# How far can an MoS₂ edge energy move?

Take a flat MoS₂ ribbon in equilibrium with an extended MoS₂ layer of free energy $g$ per formula unit. The ribbon contains $n_{Mo}$ and $n_S$ atoms, has free energy $G$, and ends in two edges of total length $\ell$. Its mean edge energy is

$$\lambda=\frac{G-n_{Mo}\mu_{Mo}-n_S\mu_S}{\ell}.$$

Chemical potentials are per atom. The temperature, edge structure and atom counts are fixed unless a change is announced, and the free energies of condensed phases are taken as independent of gas pressure.

## Build the tool

**Pause.** Can $\mu_{Mo}$ and $\mu_S$ be chosen separately?

No. Equilibrium with the layer requires $\mu_{Mo}+2\mu_S=g$. Eliminating $\mu_{Mo}$ gives

$$\lambda=\frac{G-n_{Mo}\,g-\nu\mu_S}{\ell},\qquad \nu=n_S-2n_{Mo}.$$

The slope is $-\nu/\ell$: the sulfur excess $\nu$ sets its sign.

**Pause.** Where must $\mu_S$ stop?

Elemental sulfur precipitates at $\mu_S=g_S$, and molybdenum at $\mu_{Mo}=g_{Mo}$, where $g_S$ and $g_{Mo}$ are the free energies per atom of the elemental phases. With $\Delta G_f=g-g_{Mo}-2g_S<0$, the second limit is $\mu_S=g_S+\Delta G_f/2$. The window is therefore $|\Delta G_f|/2$ wide. A competing Mo–S compound could cut this interval but not extend it; here none is assumed to intervene.

From the Mo limit to the S limit,

$$\boxed{\Delta\lambda=-\frac{\nu\,|\Delta G_f|}{2\ell}}$$

## The starting ribbon

The edges run along a lattice vector, with one repeat of length $a$ on each edge, so $\ell=2a$. The model takes $a$ = 3.16 Å from bulk 2H-MoS₂ (compiled value, arXiv:1605.07067). Its formation free energy is an assumed $|\Delta G_f|$ = 2.4 eV per formula unit at 1000 K.

Per repeat, the S-rich ribbon holds $N$ Mo and $2N+2$ S atoms, so $\nu=+2$. The window is 1.20 eV wide, and $\Delta\lambda$ = −0.380 eV/Å. Sulfur-rich conditions lower the energy of this sulfur-rich ribbon.

Now change one thing at a time, returning to this ribbon after each change. Commit to a sign and a size before reading on.

## Change 1: make the ribbon Mo-rich

The composition becomes $N$ Mo and $2N-2$ S per repeat. **What happens to $\Delta\lambda$?**

*Reason.* The excess changes from $+2$ to $-2$. The sign reverses and the magnitude stays.

*Calculate.* $\Delta\lambda$ = +0.380 eV/Å. This ribbon's edge energy rises towards the S limit.

## Change 2: remove some of the excess sulfur

Double the cell along the edge, then remove one S atom from the S-rich ribbon. **Does the span halve, or shrink less?**

*Reason.* Doubling the cell gives an excess of 4 on a length $4a$. Removing one atom leaves 3 on the same length. The span keeps its sign and falls to three quarters of its starting magnitude.

*Calculate.* $\Delta\lambda=-3|\Delta G_f|/(8a)$ = −0.285 eV/Å.

Changes 1 and 2 act through the slope $-\nu/\ell$: the first reverses it, the second makes it less steep. The plot shows this for $a$ = 3.16 Å and $|\Delta G_f|$ = 2.4 eV per formula unit, with each ribbon's $\lambda$ measured from its own value at the Mo limit. The lines therefore start together at zero, and their heights at the right-hand end, the S limit, are the spans $\Delta\lambda$.

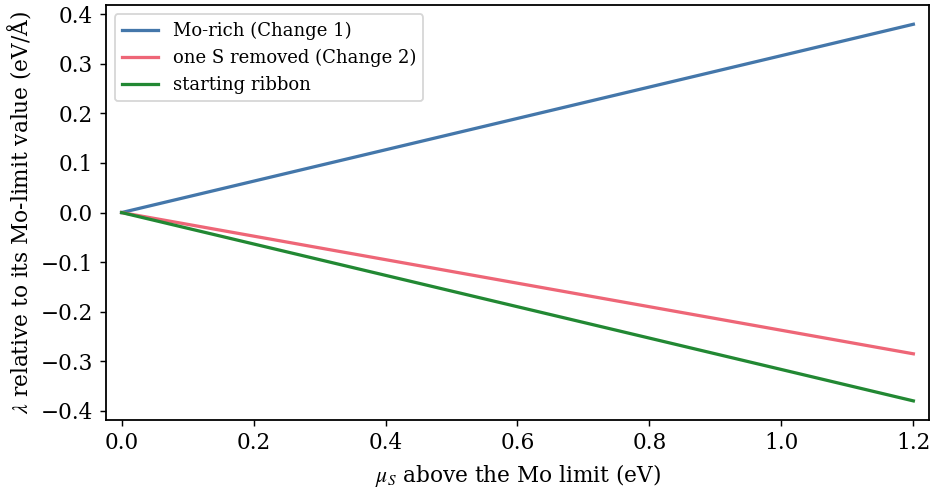

## Change 3: widen the ribbon

Insert more complete MoS₂ units between the edges, which are assumed not to interact. **Does a wider ribbon have a larger span?**

*Reason.* Each unit adds one Mo and two S atoms, so $\nu$ is unchanged. The edge length is unchanged too.

*Calculate.* Write $G=Ng+E$, with $E$ independent of $N$. Then $\lambda=(E-\nu\mu_S)/\ell$, from which $N$ has vanished. The change in span is zero.

## Change 4: weaken the compound's stability

At another temperature, let $|\Delta G_f|$ be an assumed 2.1 eV per formula unit. **Does the slope change, or the window?**

*Reason.* The slope $-\nu/\ell$ stays; the window narrows. The span shrinks in proportion to $|\Delta G_f|$.

*Calculate.* $\Delta\lambda$ = −0.332 eV/Å. This compares the spans at two temperatures, not the edge energies themselves, because $G$ and $g$ also depend on temperature.

## Change 5: raise the sulfur pressure

At 1000 K, raise the pressure of ideal S₂ gas by a factor of 100, with both pressures inside the window. The gas is in equilibrium with the ribbon, so $\mu_S=\mu_{S_2}/2$. **Which way does $\lambda$ move, and does it cross the whole window?**

*Reason.* Pressure raises $\mu_S$, so the S-rich edge energy falls. The logarithm and the factor $1/2$ determine the step:

$$\delta\mu_S=\tfrac12 k_BT\ln\frac{p_2}{p_1}.$$

*Calculate.* The step is 0.198 eV, a fraction 0.165 of the window. Hence $\delta\lambda=-\nu\,\delta\mu_S/\ell$ = −0.0628 eV/Å. For the Mo-rich ribbon of Change 1, the same step has the opposite sign.

## Carry the result over

For a compound $A_xB_y$ and a fixed surface termination, use $x\mu_A+y\mu_B=g$ and replace $\ell$ by the total area $A_s$ that carries the excess. The same elimination gives, from the A limit to the B limit,

$$\Delta\gamma=-\left(n_B-\frac{y}{x}n_A\right)\frac{|\Delta G_f|}{yA_s}.$$

Here $\gamma$ is the mean surface energy over $A_s$, and $\Delta G_f$ is per formula unit $A_xB_y$.